# Voltage-time condition for fast writing without read disturb

A resistive memory cell has to switch within a short write pulse and keep its state under a much longer read stress. If the same ion hops limit both processes, the two time limits combine into one condition on voltages and temperatures. It is derived here for a filament gap that closes by ion motion.

## Premises and conventions

1. An ion of charge $q>0$ crosses a gap of width $d$ in $N$ successive hops of length $a$. The state has switched when the last hop is complete.
2. The voltage $V\ge 0$ drops uniformly across the gap, so the field is $V/d$. Read and write voltages have the same polarity, and both drive the ion forward.
3. Without field, the energy rises linearly from a site to a saddle of height $E$ midway to the next site, then falls linearly to that site.
4. Forward hops occur at the constant rate $\Gamma=\nu e^{-B/(k_BT)}$, where $B$ is the barrier in the field, $\nu$ the attempt frequency and $T$ the gap temperature. After each hop the ion is locked in its new site and does not return.
5. $E$, $\nu$, $a$, $d$, $q$ and $N$ are the same for read and write. The temperature is constant during each operation: $T_r$ in read and $T_w$ in write, self-heating included.

The read stress is continuous and lasts $t_r$. The write pulse lasts $t_w$.

## Step 1: The barrier in the field

Let $x$ be the distance from the occupied site in the forward direction. The field adds $-qVx/d$ to the energy. Between the site and the saddle, the slope of the total energy is therefore $2E/a-qV/d$. Integration up to the saddle at $x=a/2$ gives

$$B=\int_0^{a/2}\left(\frac{2E}{a}-\frac{qV}{d}\right)dx=E-\frac{qa}{2d}V .$$

With

$$c=\frac{qa}{2d}$$

this is $B=E-cV$. The factor $1/2$ appears because the ion covers half a hop length before it reaches the saddle.

The site remains a minimum and the saddle a maximum as long as the slope above is positive, which means $cV<E$. This range is assumed from here on.

## Step 2: The mean switching time

A hop with constant rate $\Gamma$ has the mean waiting time $1/\Gamma$. The $N$ hops follow one another, so their mean waiting times add:

$$\tau(V,T)=\frac{N}{\Gamma}=t_0\exp\left(\frac{E-cV}{k_BT}\right),\qquad t_0=\frac{N}{\nu}.$$

## Step 3: Two requirements

In terms of mean times, the cell has to satisfy

$$\tau(V_r,T_r)\ge t_r,\qquad \tau(V_w,T_w)\le t_w .$$

Division by $t_0$ and the logarithm, which preserves order, turn these into

$$\frac{E-cV_r}{k_BT_r}\ge\ln\frac{t_r}{t_0},\qquad \frac{E-cV_w}{k_BT_w}\le\ln\frac{t_w}{t_0}.$$

## Step 4: The combined condition

Subtracting the write inequality from the read inequality removes $t_0$:

$$\boxed{\;\ln\frac{t_r}{t_w}\le\frac{E-cV_r}{k_BT_r}-\frac{E-cV_w}{k_BT_w}\equiv X\;}$$

Equality holds at the design boundary, where both mean times equal their limits.

The condition is necessary for any $t_0$. To see what it guarantees, solve the two requirements for $t_0$:

$$t_r\exp\left(-\frac{E-cV_r}{k_BT_r}\right)\le t_0\le t_w\exp\left(-\frac{E-cV_w}{k_BT_w}\right).$$

This interval contains a value of $t_0$ precisely when the boxed condition holds. A given cell has a fixed $t_0$, however, and that value must lie inside the interval. The boxed condition thus tests whether the ratio of the times can be reached, while the two separate requirements test the times themselves.

## Step 5: Voltage limits for a known $t_0$

Solving each requirement for its voltage gives

$$V_r\le\frac{E-k_BT_r\ln(t_r/t_0)}{c},\qquad V_w\ge\frac{E-k_BT_w\ln(t_w/t_0)}{c}.$$

For $t_w>t_0$, the lower limit on $V_w$ falls by $(k_B/c)\ln(t_w/t_0)$ per kelvin of write temperature.

## Step 6: The zero-voltage term and the voltage term

Sorting the terms of $X$ gives

$$X=\frac{E}{k_B}\left(\frac1{T_r}-\frac1{T_w}\right)+\frac{c}{k_B}\left(\frac{V_w}{T_w}-\frac{V_r}{T_r}\right).$$

The first term is the value of $X$ at zero voltages, and the second is what the voltages add at the given temperatures. Three consequences follow:

- At equal temperatures $T$, the first term vanishes and $X=c(V_w-V_r)/(k_BT)$.
- At fixed voltages, $\partial X/\partial T_w=(E-cV_w)/(k_BT_w^2)$. This is positive for $cV_w<E$, so a hotter write widens the separation of the times.
- At fixed temperatures, a small increase of $V_r$ lowers $X$ by $c/(k_BT_r)$ per volt, while the same increase of $V_w$ raises it by $c/(k_BT_w)$ per volt. With $T_w>T_r$, the read voltage has the stronger effect per volt.

## Step 7: From mean times to switching probabilities

Individual switching times scatter around $\tau$. With a constant hop rate, the number of hops in a time $t$ would be Poisson distributed with mean $\Gamma t=Nt/\tau$ if the sequence continued beyond the gap. The cell has not switched by time $t$ if fewer than $N$ hops have occurred. The probability of this is

$$S(t)=e^{-y}\sum_{j=0}^{N-1}\frac{y^j}{j!},\qquad y=\frac{Nt}{\tau}.$$

The read-disturb probability is $1-S(t_r)$, evaluated with $\tau(V_r,T_r)$. The write-failure probability is $S(t_w)$, evaluated with $\tau(V_w,T_w)$. A limit on either probability sets how far the corresponding mean time must lie from its time limit.

## Numerical illustration: a model cell written at 800 K

The cell is a model system. Its material and geometry parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Write temperature $T_w$ | 800 K | given |
| Read temperature $T_r$ | 320 K | given |
| Write voltage $V_w$ | 1.8 V | given |
| Read voltage $V_r$ | 0.2 V | given |
| Write pulse $t_w$ | 100 ns | given |
| Read stress $t_r$ | 10⁴ s | given |
| Zero-field barrier $E$ | 1.2 eV | assumed |
| Ion charge $q/e$ | 2 | assumed |
| Hop length $a$ | 0.5 nm | assumed |
| Gap width $d$ | 2 nm | assumed |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ | assumed |

**Parameters of the law.** The ion needs $N=d/a=4$ hops, so $t_0$ = 4.00 × 10⁻¹³ s. The coefficient $c$ is 0.250 eV per volt.

**Combined condition.** The required value is $\ln(t_r/t_w)$ = 25.3. The read exponent is 41.7 and the write exponent 10.9, which gives $X$ = 30.8. The condition is met. The zero-voltage term of $X$ is 26.1 and the voltage term is 4.71.

**Separate requirements.** The mean write time is 21.2 ns, below the pulse length. The mean disturb time is 5.17 × 10⁵ s, above the read stress. Both requirements are met. The voltage limits are $V_w\ge$ 1.37 V and $V_r\le$ 0.635 V.

**Probabilities.** The probability of a disturb during the read stress is 1.4 × 10⁻⁶, and that of an incomplete write is 8.6 × 10⁻⁶.

**Effect of heating.** If the gap stayed at 320 K during the write pulse, the mean write time at 1.8 V would be 0.259 s, and the pulse would be too short. The lower limit on the write voltage would rise to 3.43 V.

The mean switching time falls below the pulse length at a much lower voltage when the gap is at 800 K than when it stays at 320 K. The curves show $\tau(V,T)$ at these two temperatures, with $E$ = 1.2 eV, $c$ = 0.250 eV per volt and $t_0$ = 4.00 × 10⁻¹³ s held fixed. The upper limit on $V_r$ lies where the curve for $T_r$ meets the line for $t_r$, and the lower limit on $V_w$ where the curve for $T_w$ meets the line for $t_w$.

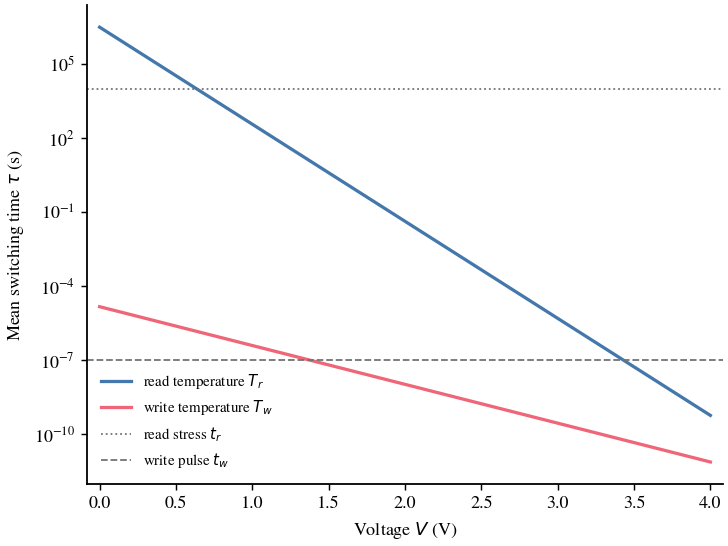

**Why both checks are needed.** At a write voltage of 1.2 V and 800 K, $X$ is 28.6 and still meets the combined condition. The mean write time, however, is 187 ns and exceeds the pulse length. The ratio of the times is sufficient, but the write itself is too slow.